## Question

Arsenic-doped silicon carries a fluorosilyl layer with negative fluoride charge on its outer face. Positive donor charge in a depletion layer balances this charge. The resulting field lowers the barrier for inward hops of F⁻. Show in two ways that, at fixed band bending $V$,

$$\ln\frac{R}{R_0}=\frac{q\,a}{\varepsilon_f kT}\sqrt{2q\varepsilon_s N_d V},$$

state what each route assumes, and evaluate the result for $N_d$ = 10¹⁹ cm⁻³ at 300 K.

## Model and conventions

- $q>0$ is the elementary charge, so a fluoride ion has charge $-q$.
- $x$ runs from the outer face ($x=0$) towards the silicon. The fluorosilyl layer fills $0<x<d$, and the depletion layer fills $d<x<d+W$.
- The outer face carries charge $-\sigma$ per area, with $\sigma>0$. All charge is uniform in the lateral directions.
- Each donor in the depletion layer has charge $+q$, free carriers there are left out, and the silicon beyond $d+W$ is neutral. The layer and its interface with silicon carry no other fixed charge.
- $\varepsilon_s$ and $\varepsilon_f$ are absolute static permittivities of silicon and the layer.
- $V>0$ is the potential of the neutral silicon minus that of the silicon at $x=d$. The electron bands thus bend upward by $qV$ towards the interface.
- The hopping ion is a test ion inside the layer, beneath the charged face. It moves inward by $a$ from its well to its saddle, and both points lie inside the layer.
- $R$ is the inward hop rate per test ion, and $R_0$ is its value without the field. If this hop limits fluorination and the number of hopping ions is fixed, the fluorination rate changes by the same factor $R/R_0$.

## First derivation: field, force and activated rate

**Step 1. Depletion charge.** Let $s=x-d$ be the depth in silicon. Gauss's law with zero field at $s=W$ gives

$$E(s)=-\frac{qN_d}{\varepsilon_s}(W-s).$$

The minus sign means that the field points towards the outer face. The band bending is

$$V=-\int_0^W E\,ds=\frac{qN_dW^2}{2\varepsilon_s},
\qquad W=\sqrt{\frac{2\varepsilon_sV}{qN_d}}.$$

Charge neutrality then fixes the fluoride charge:

$$\sigma=qN_dW=\sqrt{2q\varepsilon_sN_dV}.$$

**Step 2. Field in the layer.** The field outside the neutral stack is zero. Across the charged face the displacement changes by $-\sigma$, so inside the layer

$$D=-\sigma,\qquad E_f=-\frac{\sigma}{\varepsilon_f}.$$

**Step 3. Work on the ion.** The force on F⁻ is

$$(-q)E_f=+\frac{q\sigma}{\varepsilon_f},$$

which points towards the silicon. Over the distance $a$ the field does the work $q\sigma a/\varepsilon_f$. With the well and saddle held in place, the barrier falls from $B_0$ to

$$B=B_0-\frac{q\sigma a}{\varepsilon_f}.$$

**Step 4. Rate.** For an activated hop with an attempt frequency $\nu$ that does not depend on the field,

$$R=\nu e^{-B/kT},\qquad R_0=\nu e^{-B_0/kT}.$$

Division removes $\nu$ and $B_0$:

$$\ln\frac{R}{R_0}=\frac{q\sigma a}{\varepsilon_fkT}
=\frac{qa}{\varepsilon_fkT}\sqrt{2q\varepsilon_sN_dV}.$$

## Second derivation: stored energy and thermal flux

This route finds the charge and the hop energy from changes in stored field energy. It finds the rate from a thermal distribution.

**Step 1. Depletion charge from energy.** Neutrality requires $W=\sigma/(qN_d)$. The field energy per area in silicon is

$$u_s=\int_0^W\frac{[qN_d(W-s)]^2}{2\varepsilon_s}\,ds
=\frac{q^2N_d^2W^3}{6\varepsilon_s}
=\frac{\sigma^3}{6q\varepsilon_sN_d}.$$

Now transfer a further electron charge $-d\sigma$ per area from the depletion edge to the interface. The potential there is lower by $V$, so the reversible work is $(-d\sigma)(-V)=V\,d\sigma$. Hence

$$V=\frac{du_s}{d\sigma}=\frac{\sigma^2}{2q\varepsilon_sN_d},
\qquad \sigma=\sqrt{2q\varepsilon_sN_dV}.$$

The further passage of this charge to the outer face changes the energy of the fluorosilyl layer, which is not part of $u_s$.

**Step 2. Hop energy.** Spread the test ion over an area $A$ as a plane of charge $-\delta\sigma$, where $\delta\sigma=q/A$. Since the other charge is laterally uniform, this spreading leaves its interaction with the ion unchanged.

The displacement has magnitude $\sigma$ on the outer side of the plane and $\sigma+\delta\sigma$ on the silicon side. When the plane moves inward by $y$, a slab of thickness $y$ passes from the second value to the first. The total charge, and with it the depletion charge, stays fixed during the hop. The energy change for the whole area is

$$\Delta U=A\,y\,\frac{\sigma^2-(\sigma+\delta\sigma)^2}{2\varepsilon_f}
=-\frac{q y}{\varepsilon_f}\left(\sigma+\frac{\delta\sigma}{2}\right).$$

The limit $A\to\infty$ removes the self-energy of the spread ion and leaves

$$w(y)=-gy,\qquad g=\frac{q\sigma}{\varepsilon_f}.$$

The ion's own local energy, which does not depend on $\sigma$, belongs to the zero-field potential.

**Step 3. Flux through the saddle.** Measure $y$ from the well. Let the zero-field potential be $\kappa y^2/2$ in the well and $B_0$ at the saddle $y=a$. For an ion of mass $m$, the Maxwell distribution gives the inward flux factor

$$\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}\,dv
=\sqrt{\frac{kT}{2\pi m}}.$$

Without recrossing, the rate is this factor times the probability density at the saddle:

$$R=\sqrt{\frac{kT}{2\pi m}}\;
\frac{e^{-(B_0-ga)/kT}}{Z(g)}.$$

The harmonic well has the configuration integral

$$Z(g)=\int_{-\infty}^{\infty}e^{-(\kappa y^2/2-gy)/kT}\,dy
=\sqrt{\frac{2\pi kT}{\kappa}}\,e^{g^2/(2\kappa kT)}.$$

Thus

$$\frac{R}{R_0}=\exp\left[\frac{ga}{kT}-\frac{g^2}{2\kappa kT}\right].$$

For a narrow well, take $\kappa\to\infty$ at fixed $g$, $a$, $B_0$ and $T$. The second term vanishes, and

$$\ln\frac{R}{R_0}=\frac{ga}{kT}
=\frac{qa}{\varepsilon_fkT}\sqrt{2q\varepsilon_sN_dV}.$$

## What each route assumes

**Both routes** use the stated charge model, linear dielectric response, fixed $V$ and a fixed distance $a$. They also keep the surrounding charge unchanged during a hop and require a remaining barrier, $B_0>q\sigma a/\varepsilon_f$.

**The first route** also assumes:

- an activated rate with an attempt frequency independent of the field;
- a well and saddle whose positions do not shift with the field.

**The second route** also assumes:

- reversible charge transfer, so that work equals the change in stored energy;
- a thermal distribution in the well and at the saddle, with no recrossing;
- a harmonic well in the narrow limit, with the dividing plane fixed at $y=a$.

The second route derives the cancellation of the rate prefactor from these conditions, whereas the first takes a constant prefactor as a premise.

## Numerical answer

The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The model uses an assumed band bending $V$ = 0.5 V, an assumed relative permittivity 4 for the fluorosilyl layer and an assumed distance $a$ = 0.2 nm.

| Quantity | Value |
|---|---|
| Depletion width $W$ | 8.04 nm |
| Fluoride density $\sigma/q$ | 8.04 × 10¹² cm⁻² |
| Field magnitude in the layer | 0.364 V/nm |
| Barrier lowering | 72.8 meV |
| Thermal energy $kT$ | 25.9 meV |
| $\ln(R/R_0)$ | 2.81 |
| $R/R_0$ | 16.7 |

At fixed $V$, $a$, $T$ and permittivities, the logarithm is proportional to $\sqrt{N_d}$. Reducing the donor density to one quarter, 2.50 × 10¹⁸ cm⁻³, therefore halves the logarithm to 1.41 and gives $R/R_0$ = 4.08. These rate ratios belong to the model with the assumed parameters.

A larger band bending raises the rate ratio far more at high donor density than at low, as the curves of $R/R_0$ against $N_d$ for $V$ = 0.25, 0.5 and 1 V show. The temperature is held at 300 K, the distance $a$ at 0.2 nm and the relative permittivity of the layer at 4. On these logarithmic axes each curve steepens towards high $N_d$, because the logarithm of the ratio grows as $\sqrt{N_d}$.

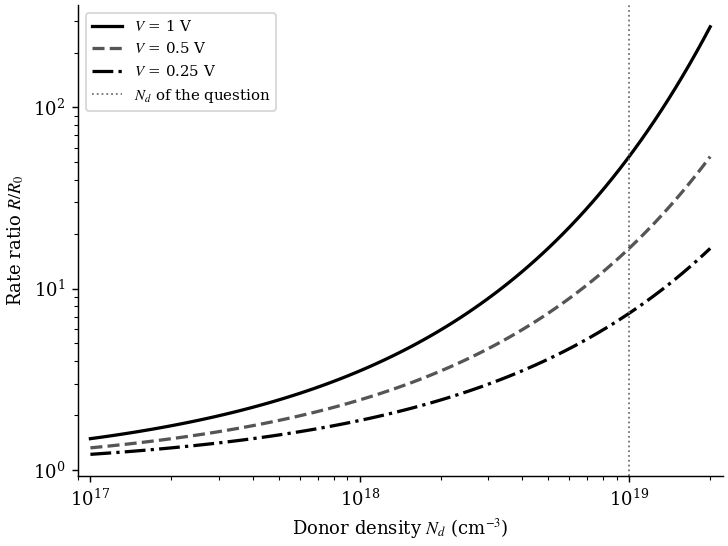

